AXIAL DISTANCE FOR A ROTATABLE CENTRAL COMPOSITE DESIGN

1. Statement

A central composite design in k ≥ 2 coded factors x₁, …, x_k has three parts:

• F factorial points with all coordinates equal to ±1, each run r_f times;
• 2k axial points at ±α on the coordinate axes, with α > 0, each run r_a times;
• n_c runs at the centre, x = 0.

Let the factorial part be the full two-level factorial or a regular fraction of resolution V or higher. Let the complete second-order polynomial be fitted by ordinary least squares, and let the runs determine all its coefficients. Then the design is rotatable if and only if

α = (F r_f / r_a)^(1/4).   (1)

Rotatable means that the variance of the fitted response at x depends on x through the distance ρ = (x₁² + … + x_k²)^(1/2) alone.

The coefficients are determined if and only if the runs do not all lie at one distance from the centre. One centre run is sufficient for this. The number of centre runs does not enter (1).

2. Conventions and the variance function

The run errors are uncorrelated and have the common variance σ². A repeat is a separate run with its own error. A sum over u runs over all N runs, repeats included. Write

f = F r_f,   N = f + 2k r_a + n_c,
B = Σ_u x_ui² = f + 2r_a α², the same for every factor i,
m = kB/N, the mean of ρ_u² over the runs,
S = Σ_u (ρ_u² − m)² = k²f + 2k r_a α⁴ − N m²,
Q = x₁⁴ + … + x_k⁴.

The variance of the fitted response is σ²V(x), with

V(x) = 1/N + ρ²/B + (ρ² − m)²/S + (Q − ρ⁴/k)/(2r_a α⁴) + (ρ⁴ − Q)/(2f).   (2)

Under condition (1) the last two terms combine, and

V(x) = 1/N + ρ²/B + (ρ² − m)²/S + (k − 1)ρ⁴/(2kf).   (3)

3. Application: a four-factor silicon trench etch study

The response is trench depth. The factors are source power, bias power, chamber pressure and wafer temperature. The core is the full factorial with F = 16 corners. Each corner is run 1 time, each axial point 2 times, and the centre 4 times, so that N = 36. Each run uses a new wafer. Condition (1) gives α = 1.682.

A coded value x corresponds to the machine setting "centre + x · step". The chosen centres and steps, and the resulting axial settings, are:

• Source power: centre 1500 W, step 200 W; axial settings 1164 W and 1836 W.
• Bias power: centre 60 W, step 10 W; axial settings 43.2 W and 76.8 W.
• Pressure: centre 4 Pa, step 0.5 Pa; axial settings 3.16 Pa and 4.84 Pa.
• Wafer temperature: centre 283 K, step 5 K; axial settings 274.6 K and 291.4 K.

Take an assumed run standard deviation σ = 20 nm. At ρ = 2, equation (3) gives the fitted depth a standard deviation of 15.1 nm in every direction.

Now keep the same numbers of runs but set α = 2, the value that (1) gives when corners and axial points are run equally often. At the same ρ, equation (2) gives 11.7 nm on a factor axis and 14.6 nm at a corner. This design is not rotatable. Both values are smaller than that of the rotatable design at this radius, so condition (1) equalises the variance over directions without minimising it.

The standard deviation of the fitted depth at ρ = 2 is plotted against α for a point on a factor axis and for a corner, with the numbers of runs above and σ = 20 nm held fixed. The two curves cross at α = 1.682, the value from (1). At smaller α the fitted depth is less certain on the axis, at larger α it is less certain at the corner.

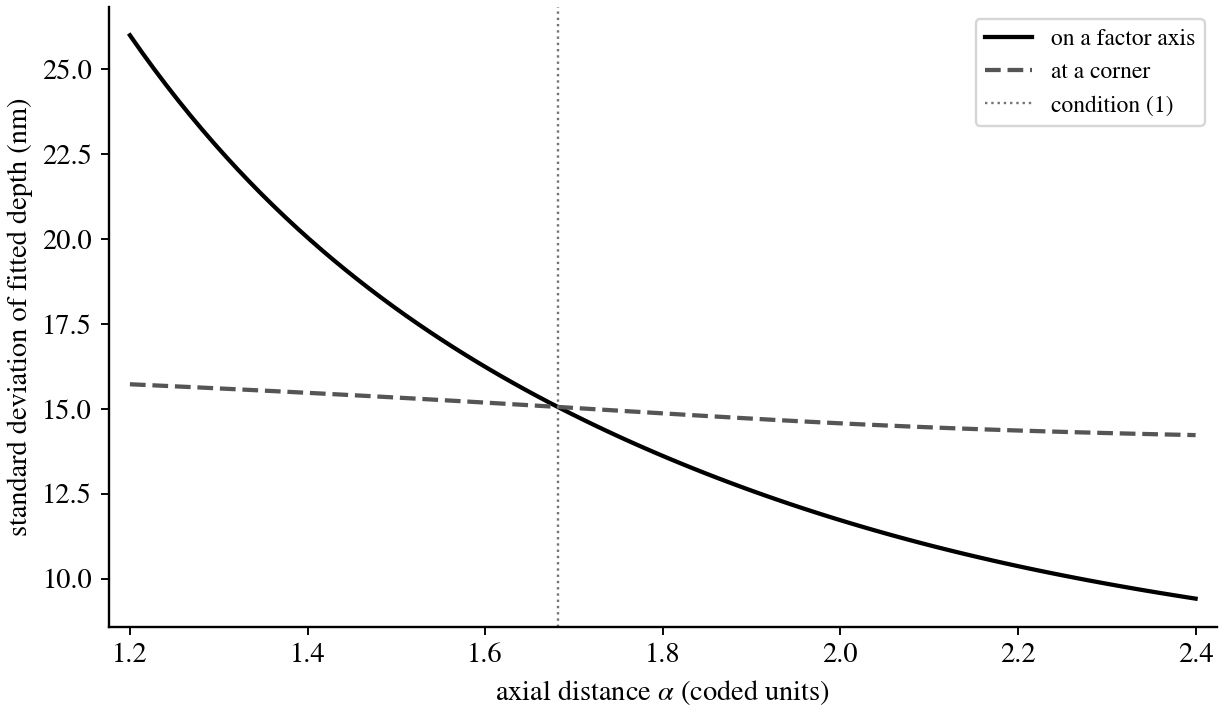

If corners and axial points are each run once, (1) gives α = 2. Every corner and every axial point then has ρ² = 4. The polynomial ρ² − 4 vanishes at all these runs, so its coefficients cannot be told from zero. At least one centre run is then necessary.

4. First derivation: inverting the information matrix

Step 1: sums that vanish. Consider Σ_u of a monomial of degree at most four in which some coordinate has an odd exponent.

On the factorial points every even power equals 1. The monomial therefore reduces to a product of one to four distinct coordinates. Its sum is zero in the full factorial by balance. It is zero in a regular fraction of resolution V or higher because the defining relation contains no word of four or fewer letters.

On the axial points a monomial with two or more different coordinates is zero, and an odd power of one coordinate cancels between +α and −α. The centre contributes zero. Hence the whole sum vanishes.

Step 2: sums that remain. For i ≠ j,

Σ_u x_ui² = B,   Σ_u x_ui⁴ = f + 2r_a α⁴,   Σ_u x_ui² x_uj² = f.

Step 3: separate the model terms. By step 1, the linear terms are orthogonal to each other and to all other terms. The same holds for the products x_i x_j with i < j. Their contributions to V are

ρ²/B   and   Σ_{i<j} x_i² x_j² / f = (ρ⁴ − Q)/(2f).

The constant and the squares remain. Replace each x_i² by v_i = x_i² − B/N. This changes the basis of the model, not the fitted response. Each v_i sums to zero over the runs, so the constant separates and contributes 1/N.

Step 4: invert the block of the squares. The matrix G with entries Σ_u v_ui v_uj is

G = 2r_a α⁴ I + (f − B²/N) J,

where I is the identity and J has all entries 1. On vectors whose components sum to zero, G has the eigenvalue 2r_a α⁴. On the vector (1, …, 1) it has the eigenvalue

2r_a α⁴ + kf − kB²/N = S/k.

The last equality follows from Σ_u ρ_u⁴ = k²f + 2k r_a α⁴ and N m² = k²B²/N.

The numbers B, f and 2r_a α⁴ are positive. The coefficients are therefore determined if and only if S > 0, that is, if and only if the ρ_u are not all equal. A centre run has ρ_u = 0 and the corners have ρ_u² = k, so one centre run ensures S > 0.

Split the vector v = (v₁, …, v_k) into its part along (1, …, 1) and the rest. The squared lengths are

(ρ² − m)²/k   and   Σ_i (x_i² − ρ²/k)² = Q − ρ⁴/k.

Dividing each by its eigenvalue gives the contribution of the squares to V:

(ρ² − m)²/S + (Q − ρ⁴/k)/(2r_a α⁴).

Adding all contributions gives (2).

Step 5: read off the condition. At fixed ρ, V depends on direction through Q alone. The coefficient of Q in (2) is

1/(2r_a α⁴) − 1/(2f).

On the sphere of radius ρ > 0, Q equals ρ⁴ on a coordinate axis and ρ⁴/k where all coordinates are equal. These values differ because k ≥ 2. So V is constant on the sphere if and only if the coefficient vanishes, which means r_a α⁴ = f. Since α > 0, this is (1).

5. Second derivation: rotating the design

Let z(x) be the column of the p = (k + 1)(k + 2)/2 monomials of degree at most two, and let M = Σ_u z(x_u) z(x_u)ᵀ. Then V(x) = z(x)ᵀ M⁻¹ z(x).

A rotation R turns polynomials of degree at most two into polynomials of degree at most two. Hence z(Rx) = T z(x) with an invertible matrix T that depends on R. The design with points Rx_u has the information matrix M_R = T M Tᵀ.

5a. Rotatability implies (1)

Let V(Rx) = V(x) for all x, and sum over the runs:

tr(M⁻¹ M_R) = Σ_u V(Rx_u) = Σ_u V(x_u) = tr(M⁻¹ M) = p.

Choose for R the rotation by π/4 in the plane of x₁ and x₂,

(Rx)₁ = (x₁ + x₂)/√2,   (Rx)₂ = (x₂ − x₁)/√2,

with the other coordinates unchanged. Eight such rotations give the identity, so T⁸ = I and det T = ±1. Therefore det M_R = det M.

The symmetric matrix M^(−1/2) M_R M^(−1/2) is positive definite. Its p eigenvalues have arithmetic mean 1 by the trace and product 1 by the determinant. Their arithmetic and geometric means agree, so all eigenvalues equal 1. It follows that M_R = M.

For a polynomial g(x) = θᵀ z(x), the equality M_R = M states that

Σ_u g(Rx_u)² = Σ_u g(x_u)².

Apply this to g(x) = x₁² − x₂², for which g(Rx) = 2x₁x₂.

• The sum of (x₁² − x₂²)² receives nothing from the factorial points. The four axial points on the first two axes give 4r_a α⁴.
• The sum of (2x₁x₂)² receives nothing from the axial points. The factorial points give 4f.

Equating the sums gives r_a α⁴ = f, which is (1).

5b. Condition (1) implies rotatability

Let g(x) = c + bᵀx + xᵀAx be any polynomial of degree at most two, with A symmetric. At a factorial point,

xᵀAx = tr A + 2 Σ_{i<j} A_ij x_i x_j.

The products x_i x_j sum to zero over the factorial runs and are mutually orthogonal there. The factorial runs therefore contribute f[(tr A)² + 4 Σ_{i<j} A_ij²] to Σ_u (x_uᵀAx_u)². The axial runs contribute 2r_a α⁴ Σ_i A_ii². With r_a α⁴ = f the total is

Σ_u (x_uᵀAx_u)² = f[(tr A)² + 2 tr(A²)].

The sums of odd monomials vanish as before, so

Σ_u g(x_u)² = N c² + 2cB tr A + B bᵀb + f[(tr A)² + 2 tr(A²)].

For any rotation R, the polynomial g(Rx) has the coefficients c, Rᵀb and RᵀAR. The right-hand side has the same value for them. Hence θᵀ T M Tᵀ θ = θᵀ M θ for every θ, and T M Tᵀ = M. Inversion gives Tᵀ M⁻¹ T = M⁻¹, so V(Rx) = V(x). For k ≥ 2 a rotation connects any two points at the same distance from the centre. The design is therefore rotatable.

6. What each route assumes

Both routes assume uncorrelated errors of equal variance, ordinary least squares, the complete second-order model without block terms, k ≥ 2, and runs that determine all coefficients.

The first route uses the vanishing odd sums, and with them the full factorial or resolution V, in both directions of the proof. It uses no rotation of the design. It yields V for every α > 0 with S > 0, and so also the directional variation when (1) is not met.

The second route treats the two directions differently. Its proof that rotatability implies (1) uses the invariance of V under one rotation, an invertible M, and factorial coordinates equal to ±1. It does not use the resolution of the factorial part. Its proof of the converse uses the vanishing odd sums, and there the full factorial or resolution V enters. This route does not require an explicit inverse of M.